# Rotational strength: selection rule, sum rule and exciton couplet

## Premises and definitions

SI units are used. A molecule or localised centre is a system of electrons in the field of fixed nuclei, with Hamiltonian $H$. With the origin at the centre, its electric and magnetic dipole operators are

$$\boldsymbol\mu=-e\sum\mathbf r,\qquad \mathbf m=-\frac{\mu_B}{\hbar}(\mathbf L+2\mathbf S).\tag{1}$$

The sum runs over the electrons, $e>0$ and $\mu_B=e\hbar/2m_e$. The vectors $\mathbf L$ and $\mathbf S$ are the total orbital and spin angular momenta, and the spin g factor is set to 2. Three premises are used.

- **P1.** Light travels in vacuum and couples through $H'=-\boldsymbol\mu\cdot\mathbf E-\mathbf m\cdot\mathbf B$, with the fields taken at the origin. Rates follow from the golden rule.
- **P2.** The centres are randomly oriented, and the states of a degenerate level are equally populated.
- **P3.** Where this premise is named, $H$ is the kinetic energy plus a potential that commutes with the electron positions.

Let two levels, 0 and $n$, have orthonormal states $a$ and $b$, and write $\boldsymbol\mu_{ba}=\langle b|\boldsymbol\mu|a\rangle$, and likewise for $\mathbf m$. The **rotational strength** and the **dipole strength** are

$$R_{0n}=\operatorname{Im}\sum_{a,b}\boldsymbol\mu_{ab}\cdot\mathbf m_{ba},\qquad \mathcal D_{0n}=\sum_{a,b}\left(|\boldsymbol\mu_{ba}|^2+\frac{|\mathbf m_{ba}|^2}{c^2}\right).\tag{2}$$

The dot implies no complex conjugation, and $|\mathbf v|^2=\mathbf v^*\cdot\mathbf v$. For nondegenerate levels the first definition is Rosenfeld's expression $R=\operatorname{Im}(\langle0|\boldsymbol\mu|n\rangle\cdot\langle n|\mathbf m|0\rangle)$. In an optical transition, absorption or emission, 0 denotes the lower level and $\hbar\omega=E_n-E_0$. Light of helicity $\lambda=+1$ is called left circular, and light of helicity $\lambda=-1$ right circular.

## Statement

**1. Circular intensities.** Under P1 and P2, the rates $w_\lambda$ of absorption and of emission are proportional to $\mathcal D+2\lambda R/c$. The dissymmetry factor of either process is

$$g\equiv\frac{2(w_+-w_-)}{w_++w_-}=\frac{4R}{c\,\mathcal D}.\tag{3}$$

**2. Bound.** The dissymmetry factor obeys $|g|\le2$. The value $g=\pm2$ is reached if and only if $\mathbf m_{ba}=\pm ic\,\boldsymbol\mu_{ba}$ for every pair of states.

**3. Symmetry.** $R$ is a pseudoscalar: rotations leave it unchanged, and mirror-image systems have opposite values. It vanishes if the point group contains an improper operation. The finite point groups that permit $R\ne0$ are therefore $C_N$ (including $C_1$), $D_N$, $T$, $O$ and $I$. Under P3, $R$ is independent of the origin.

**4. Sum rule.** For any bound level 0, the sum over a complete set of levels, continuum included, is

$$\sum_{n\ne0}R_{0n}=0.\tag{4}$$

**5. Exciton couplet.** Take two identical, non-overlapping chromophores at $\mathbf X_1$ and $\mathbf X_2$, each obeying P3. Each has one transition, of frequency $\nu_0=\omega_0/2\pi$, with a real electric transition dipole $\boldsymbol\mu_j$ and no magnetic transition dipole about its own centre. In lowest order of their coupling, the symmetric (+) and antisymmetric (−) excited states have

$$R_\pm=\mp\frac{\pi\nu_0}{2}\,\mathbf d\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2),\qquad \mathbf d=\mathbf X_2-\mathbf X_1.\tag{5}$$

In Gaussian units the factor $1/c$ is part of $\mathbf m$. Equation (3) then reads $g=4R/(|\boldsymbol\mu|^2+|\mathbf m|^2)$ for nondegenerate levels, and the wavenumber $\nu_0/c$ replaces $\nu_0$ in (5).

## Proofs

### 1. Circular intensities

Let $\mathbf e_1,\mathbf e_2,\hat{\mathbf k}$ be a right-handed orthonormal triad, with $\hat{\mathbf k}$ along the wave vector. A wave of helicity $\lambda$ and real amplitude $\mathcal E$ has

$$\mathbf E=\operatorname{Re}\left[\mathcal E\,\mathbf e_\lambda e^{i(\mathbf k\cdot\mathbf r-\omega t)}\right],\qquad \mathbf e_\lambda=\frac{\mathbf e_1+i\lambda\mathbf e_2}{\sqrt2}.$$

Faraday's law gives $\mathbf B=\hat{\mathbf k}\times\mathbf E/c$, and

$$\hat{\mathbf k}\times\mathbf e_\lambda=\frac{\mathbf e_2-i\lambda\mathbf e_1}{\sqrt2}=-i\lambda\,\mathbf e_\lambda.$$

The coupling of P1 becomes

$$H'=-\frac{\mathcal E}{2}\,\mathbf e_\lambda\cdot\left(\boldsymbol\mu-\frac{i\lambda}{c}\mathbf m\right)e^{-i\omega t}+\text{h.c.}$$

The term written out drives absorption. By the golden rule, the rate from $a$ to $b$ is proportional to $|\mathbf e_\lambda\cdot\mathbf v_\lambda|^2$, where

$$\mathbf v_\lambda=\boldsymbol\mu_{ba}-\frac{i\lambda}{c}\mathbf m_{ba}.$$

Averaging over the orientations of the centre is equivalent to averaging over those of the triad. With Greek indices for Cartesian components, the average of $e_{\lambda\alpha}^*e_{\lambda\beta}$ is an isotropic tensor of unit trace, so it equals $\delta_{\alpha\beta}/3$. The averaged squared amplitude is thus $|\mathbf v_\lambda|^2/3$.

Since $\boldsymbol\mu$ is Hermitian, $\boldsymbol\mu_{ba}^*=\boldsymbol\mu_{ab}$. Using $\operatorname{Re}(-iz)=\operatorname{Im}z$ in the cross term gives

$$|\mathbf v_\lambda|^2=|\boldsymbol\mu_{ba}|^2+\frac{|\mathbf m_{ba}|^2}{c^2}+\frac{2\lambda}{c}\operatorname{Im}(\boldsymbol\mu_{ab}\cdot\mathbf m_{ba}).$$

Equal populations give every pair of states the same weight, and the sum over pairs is

$$\sum_{a,b}|\mathbf v_\lambda|^2=\mathcal D+\frac{2\lambda R}{c}.\tag{6}$$

The difference between the two helicities is $4R/c$ and their sum is $2\mathcal D$, which proves (3) for absorption.

The matrix element for emitting a photon into a mode is the complex conjugate of that for absorbing it from the same mode, because the coupling is Hermitian. Equation (6) therefore governs emission too. In a quantisation volume $\Omega$, the one-photon value $\hbar\omega/2\varepsilon_0\Omega$ replaces $(\mathcal E/2)^2$, and there are $\Omega\omega^2/2\pi^2\hbar c^3$ modes of one helicity per unit energy. Multiplying these by $2\pi/\hbar$ and by one third of (6) gives the spontaneous rate from a nondegenerate upper level:

$$w_\lambda=\frac{\omega^3}{6\pi\varepsilon_0\hbar c^3}\left(\mathcal D+\frac{2\lambda R}{c}\right).\tag{7}$$

The electric quadrupole coupling, which P1 omits, would not change $w_+-w_-$. It adds an amplitude proportional to $\sum\hat k_\alpha e_{\lambda\beta}Q_{\alpha\beta}$, where $Q$ is symmetric and can be taken traceless because $\hat{\mathbf k}\cdot\mathbf e_\lambda=0$. Its cross terms with the dipoles pair rank 2 with rank 1 and average to zero by the orthogonality of the rotation matrices. Its square has the same average for both helicities, since a half turn about $\mathbf e_1$ takes $(\hat{\mathbf k},\mathbf e_+)$ into $(-\hat{\mathbf k},\mathbf e_-)$.

### 2. Bound

The left side of (6) is a sum of squared moduli, so $\mathcal D\pm2R/c\ge0$. Hence $2|R|/c\le\mathcal D$, and (3) gives $|g|\le2$.

The value $g=+2$ means $w_-=0$. This requires $\mathbf v_-=0$ for every pair of states, which is $\mathbf m_{ba}=ic\,\boldsymbol\mu_{ba}$. In the same way $g=-2$ means $\mathbf v_+=0$, or $\mathbf m_{ba}=-ic\,\boldsymbol\mu_{ba}$.

For a given ratio of electric to magnetic strength, $\xi^2=c^2\sum|\boldsymbol\mu_{ba}|^2/\sum|\mathbf m_{ba}|^2$, the bound can be sharpened. The Cauchy–Schwarz inequality gives $R^2\le\sum|\boldsymbol\mu_{ba}|^2\sum|\mathbf m_{ba}|^2$, and insertion in (3) yields

$$|g|\le\frac{4\xi}{1+\xi^2}.\tag{8}$$

The right side has its maximum, 2, at $\xi=1$.

### 3. Symmetry and origin

Let $\Pi_0$ and $\Pi_n$ be the projectors on the two levels. Then

$$R_{0n}=\operatorname{Im}\sum_\alpha\operatorname{Tr}(\Pi_0\,\mu_\alpha\,\Pi_n\,m_\alpha),\tag{9}$$

which shows that $R$ does not depend on the phases or the basis chosen within either level.

Let $\mathsf O$ be an orthogonal transformation of space and $U$ its unitary operator on the electronic states. Positions and momenta are polar vectors. The identity $(\mathsf O\mathbf r)\times(\mathsf O\mathbf p)=(\det\mathsf O)\,\mathsf O(\mathbf r\times\mathbf p)$ makes $\mathbf L$ an axial vector. Spin is axial too, since it rotates as a vector and is unaffected by inversion. Therefore

$$U^\dagger\boldsymbol\mu U=\mathsf O\boldsymbol\mu,\qquad U^\dagger\mathbf mU=(\det\mathsf O)\,\mathsf O\mathbf m.$$

The transformed system has the Hamiltonian $UHU^\dagger$ and the projectors $U\Pi U^\dagger$. Insert these in (9) and use the cyclic property of the trace to move $U$ onto the dipole operators. The two matrices $\mathsf O$ drop out of the scalar product, leaving

$$R'_{0n}=(\det\mathsf O)\,R_{0n}.\tag{10}$$

This is the transformation law of a pseudoscalar. In $\mathcal D$ the determinant enters squared, so mirror images have equal $\mathcal D$ and opposite $g$.

If $\mathsf O$ belongs to the point group, the transformed system is the original one and $R'=R$. A single element with $\det\mathsf O=-1$, whether a reflection, the inversion or a rotation–reflection, then forces $R=-R=0$. A group that permits $R\ne0$ must consist of proper rotations. By the classification of the finite rotation groups, it is $C_N$, $D_N$, $T$, $O$ or $I$ if it is finite.

For an odd number of electrons the levels carry representations of the double group, and $U$ is fixed by $\mathsf O$ up to a sign. That sign cancels between $U$ and $U^\dagger$, so (10) holds unchanged.

In a group $G$ of proper rotations, $\boldsymbol\mu$ and $\mathbf m$ carry the same representation. Its character for a rotation through $\varphi$ is $\chi_v=1+2\cos\varphi$. By the Wigner–Eckart theorem, each operator has

$$\mathcal N=\frac1{|G|}\sum_{G}\chi_n^*\,\chi_v\,\chi_0\tag{11}$$

independent amplitudes between levels with characters $\chi_0$ and $\chi_n$. Here $G$ is the double group if the electron number is odd. The two operators thus share one selection rule, and $R\ne0$ requires $\mathcal N\ge1$.

For the dependence on the origin, let $\mathbf P$ be the total electron momentum. Under P3, $\mathbf P=(im_e/\hbar)[H,\sum\mathbf r]$, so that

$$\mathbf P_{ba}=-\frac{im_e\omega}{e}\,\boldsymbol\mu_{ba}.$$

Move the origin to the point $\mathbf s$. The operator $\boldsymbol\mu$ changes by a constant, which has no matrix element between orthogonal states. The operator $\mathbf L$ becomes $\mathbf L-\mathbf s\times\mathbf P$, and (1) gives

$$\mathbf m_{ba}\to\mathbf m_{ba}-\frac{i\omega}{2}\,\mathbf s\times\boldsymbol\mu_{ba}.\tag{12}$$

The change in $R$ is $-(\omega/2)\operatorname{Re}\sum\mathbf s\cdot(\boldsymbol\mu_{ba}\times\boldsymbol\mu_{ba}^*)$. Complex conjugation reverses the sign of this cross product, so it is purely imaginary and the change is zero. The magnetic part of $\mathcal D$ can change under (12), and in (3) it refers to the origin fixed in P1.

### 4. Sum rule

The term $n=0$ may be added to the sum. By (9) it is the imaginary part of a sum of traces of products of two Hermitian operators, $\Pi_0\mu_\alpha\Pi_0$ and $m_\alpha$, and such traces are real. Completeness, $\sum_n\Pi_n=1$, then gives

$$\sum_{n\ne0}R_{0n}=\operatorname{Im}\sum_\alpha\operatorname{Tr}(\Pi_0\,\mu_\alpha m_\alpha)=\frac1{2i}\sum_\alpha\operatorname{Tr}\left(\Pi_0\,[\mu_\alpha,m_\alpha]\right).$$

The second equality holds because the complex conjugate of $\langle a|\mu_\alpha m_\alpha|a\rangle$ is $\langle a|m_\alpha\mu_\alpha|a\rangle$.

Each commutator pairs equal Cartesian components. The operator $l_x=yp_z-zp_y$ of an electron contains no $p_x$, so it commutes with that electron's $x$, and likewise for $y$ and $z$. Spin operators and the operators of other electrons also commute with that position. All three commutators vanish, which proves (4). P3 was not used, so the rule holds in the presence of spin–orbit coupling.

Complex conjugation of the trace in (9) gives $R_{n0}=-R_{0n}$. For an excited level, (4) therefore says that the strengths of its upward transitions add up to those of its downward transitions, each taken with the lower level first. For the ground level, a transition of positive $R$ implies at least one of negative $R$.

### 5. Exciton couplet

Take the states of each chromophore to be nondegenerate and real, with no permanent dipole moment. Let $|0\rangle$ be the product of the two ground states, and $|j\rangle$ the state with chromophore $j$ excited. The dipole–dipole interaction connects $|1\rangle$ and $|2\rangle$ by

$$V=\frac{\boldsymbol\mu_1\cdot\boldsymbol\mu_2-3(\boldsymbol\mu_1\cdot\hat{\mathbf d})(\boldsymbol\mu_2\cdot\hat{\mathbf d})}{4\pi\varepsilon_0d^3}.$$

Lowest order means that the interaction is diagonalised within this degenerate pair, with $|V|\ll\hbar\omega_0$, and that $|0\rangle$ is left unchanged. The matrix has $\hbar\omega_0$ on the diagonal and $V$ off it, so

$$|\pm\rangle=\frac{|1\rangle\pm|2\rangle}{\sqrt2},\qquad E_\pm=\hbar\omega_0\pm V.$$

The magnetic transition moment of chromophore $j$ vanishes about $\mathbf X_j$. Seen from there, the common origin lies at $\mathbf s=-\mathbf X_j$, and (12) gives $\langle j|\mathbf m|0\rangle=(i\omega_0/2)\,\mathbf X_j\times\boldsymbol\mu_j$. The frequency is $\omega_0$ because (12) is applied to the isolated chromophore. The moments of the pair are

$$\langle0|\boldsymbol\mu|\pm\rangle=\frac{\boldsymbol\mu_1\pm\boldsymbol\mu_2}{\sqrt2},\qquad \langle\pm|\mathbf m|0\rangle=\frac{i\omega_0}{2\sqrt2}\left(\mathbf X_1\times\boldsymbol\mu_1\pm\mathbf X_2\times\boldsymbol\mu_2\right).$$

In their scalar product the terms $\boldsymbol\mu_j\cdot(\mathbf X_j\times\boldsymbol\mu_j)$ vanish, and

$$R_\pm=\pm\frac{\omega_0}{4}\left[\boldsymbol\mu_1\cdot(\mathbf X_2\times\boldsymbol\mu_2)+\boldsymbol\mu_2\cdot(\mathbf X_1\times\boldsymbol\mu_1)\right].$$

Cyclic permutation of the triple products turns the bracket into $(\mathbf X_1-\mathbf X_2)\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2)$. With $\omega_0/4=\pi\nu_0/2$ this is (5). The result is independent of the origin and satisfies $R_++R_-=0$. It vanishes when $\mathbf d$, $\boldsymbol\mu_1$ and $\boldsymbol\mu_2$ are coplanar.

Give both lines the same smooth, symmetric, single-peaked profile $f$, and let $\Delta$ be the photon energy minus $\hbar\omega_0$. Taylor expansion of the spectrum of rotational strength gives

$$R_+f(\Delta-V)+R_-f(\Delta+V)=-2VR_+f'(\Delta)+O(V^3).$$

The leading term has two lobes of opposite sign and equal area, which form the couplet. Reversing the phase of $|2\rangle$ reverses both $V$ and $R_+$ and leaves the spectrum unchanged.

To fix the sign, take $\mathbf d=d\,\hat{\mathbf z}$, $\boldsymbol\mu_1=\mu(1,0,0)$ and $\boldsymbol\mu_2=\mu(\cos\theta,\sin\theta,0)$. Then

$$V=\frac{\mu^2\cos\theta}{4\pi\varepsilon_0d^3},\qquad R_\pm=\mp\frac{\omega_0d\mu^2}{4}\sin\theta.$$

For $0<\theta<\pi/2$ the dipoles form a right-handed screw. Here $V>0$, so the antisymmetric state lies lower, and the low-energy line has positive rotational strength.

## Illustration: ⁵D₀ → ⁷F₁ emission of Eu³⁺ on a D₃ site

### Model and selection rules

The model is a $4f^6$ ion, whose states have even parity, in a static crystal field of $D_3$ symmetry. The threefold axis is $z$ and the origin is the nucleus. P1 and P2 apply. In the free ion the lower level is taken as pure $^7F_1$, with $L=S=3$, and the emitting state as

$$|u\rangle=\sqrt{1-\eta^2}\,|{}^5D_0\rangle+\eta\,|{}^7F_0\rangle,$$

where $\eta$ is an assumed real spin–orbit admixture. The phases of both $J=0$ states are chosen so that time reversal leaves them unchanged.

On the classes (identity, $2C_3$, $3C_2$) the characters are $(1,1,1)$ for $A_1$, $(1,1,-1)$ for $A_2$ and $(2,-1,0)$ for $E$. The emitting state is $A_1$. A vector, and likewise a $J=1$ level, has the characters $(3,0,-1)$ and reduces to $A_2+E$. The emission therefore has two lines, and (11) gives $\mathcal N=1$ for each. The $A_2$ line has its moments along $z$, and the $E$ line has them in the $xy$ plane.

### Magnetic moments

The spin operator acts within a term and turns a $J=0$ state into a $J=1$ state. Isotropy gives

$$\langle{}^7F_0|S_\alpha S_\beta|{}^7F_0\rangle=\tfrac13S(S+1)\hbar^2\delta_{\alpha\beta}=4\hbar^2\delta_{\alpha\beta}.$$

The states $|\beta\rangle=S_\beta|{}^7F_0\rangle/2i\hbar$, with $\beta=x,y,z$, are thus an orthonormal Cartesian basis of $^7F_1$. They are invariant under time reversal, which reverses both $i$ and $\mathbf S$.

The operator $\mathbf L+2\mathbf S=\mathbf J+\mathbf S$ does not connect different terms, and $\mathbf J$ annihilates a $J=0$ state. In zeroth order of the crystal field, therefore,

$$\langle u|m_\alpha|\beta\rangle=iM\delta_{\alpha\beta},\qquad M=2\eta\mu_B.\tag{13}$$

### Electric moments

Define the states in the crystal field by projecting the free-ion states on the perturbed $J=0$ and $J=1$ multiplets and orthonormalising them symmetrically. This construction singles out no axis and preserves invariance under time reversal. It yields eigenstates in $D_3$, since $A_2$ and $E$ each occur once.

The matrix $t_{\alpha\beta}=\langle\beta|\mu_\alpha|u\rangle$ is real, because $\boldsymbol\mu$ and the states are even under time reversal. Schur's lemma makes it diagonal, with elements $(t_\perp,t_\perp,t_\parallel)$.

Expand the crystal field in spherical harmonics, whose coefficients of rank $k$ have parity $(-1)^k$. When the field is rotated, $t_{\alpha\beta}$ transforms as a tensor with parts of rank 0, 1 and 2. When the field is inverted, it changes sign, because $\boldsymbol\mu$ is odd and both free-ion levels are even. Each order of perturbation theory must obey these two laws.

- In zeroth order, parity gives $t_{\alpha\beta}=0$.
- A first-order term needs an odd rank $k\le2$, that is $k=1$. The vector representation of $D_3$ contains no $A_1$, so the field has no such component.
- In second order, the trace is a rotational invariant bilinear in coefficients of ranks $k$ and $k'$. This requires $k=k'$, which makes it even under inversion, so the trace vanishes. A traceless part is allowed: the components of ranks 3 and 4 with azimuthal index $\pm3$ couple to an odd tensor of rank 2.

The model keeps each moment in its lowest non-vanishing order, so (13) holds and

$$t_\parallel=-2t_\perp,\tag{14}$$

with $t_\perp$ an assumed parameter.

### Strengths and numbers

Insert (13) and (14) in (2), with the components of $^7F_1$ as the lower levels:

$$R(A_2)=-2t_\perp M,\qquad \mathcal D(A_2)=4t_\perp^2+M^2/c^2,$$

$$R(E)=2t_\perp M,\qquad \mathcal D(E)=2\left(t_\perp^2+M^2/c^2\right).$$

With $x=ct_\perp/M$, equation (3) gives

$$g(A_2)=-\frac{8x}{1+4x^2},\qquad g(E)=\frac{4x}{1+x^2}.$$

Each line attains the bound (8), with $\xi=2|x|$ for $A_2$ and $\xi=|x|$ for $E$.

Assume $\eta$ = 0.1, $t_\perp$ = 0.0001 debye and a wavelength of 590 nm. The two lines are treated as resolved, and this one wavelength is used for both in the factor $\omega^3$ of (7). Then $M$ = 0.200 $\mu_B$, $M/c$ = 0.00185 debye and $x$ = 0.0539. The model gives:

| Line | $R$ (debye $\mu_B$) | $\mathcal D$ (debye²) | $w_+$ (s⁻¹) | $w_-$ (s⁻¹) | $g$ |
|---|---|---|---|---|---|
| $A_1\to A_2$ | −4.00 × 10⁻⁵ | 3.48 × 10⁻⁶ | 2.09 | 3.22 | −0.426 |
| $A_1\to E$ | 4.00 × 10⁻⁵ | 6.90 × 10⁻⁶ | 5.84 | 4.70 | 0.215 |

The electric dipole supplies 0.578 % of the total dipole strength. The dissymmetry is linear in $x$ at small $x$, whereas this share is quadratic. The left-circular fraction of the photons, $1/2+g/4$, is 39.3 % in the $A_2$ line and 55.4 % in the $E$ line. The mirror-image site has the opposite $t_\perp$, which interchanges $w_+$ and $w_-$ in each line.

The two lines have dissymmetry factors of opposite sign at every $x>0$, and each is fully circularly polarised where its electric and magnetic strengths are equal: $g(A_2)=-2$ at $x=1/2$ and $g(E)=2$ at $x=1$. The curves show $g$ against $x$ on a logarithmic axis and fall towards zero when either moment dominates. The points mark the assumed parameters, $x$ = 0.0539, which lie on the side where the magnetic dipole dominates.

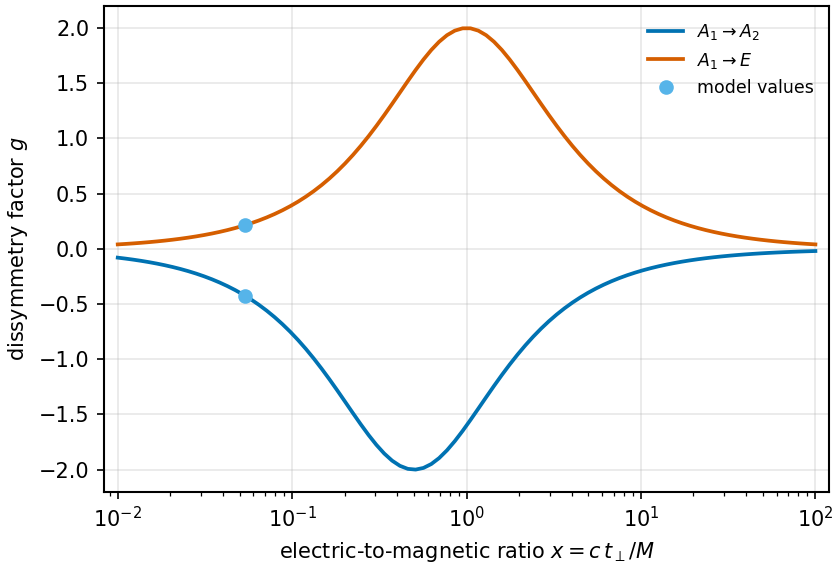

By (14), the two rotational strengths cancel within the multiplet. The model band as a whole thus emits at 7.93 s⁻¹ in each helicity, while its two resolved lines are circularly polarised in opposite senses.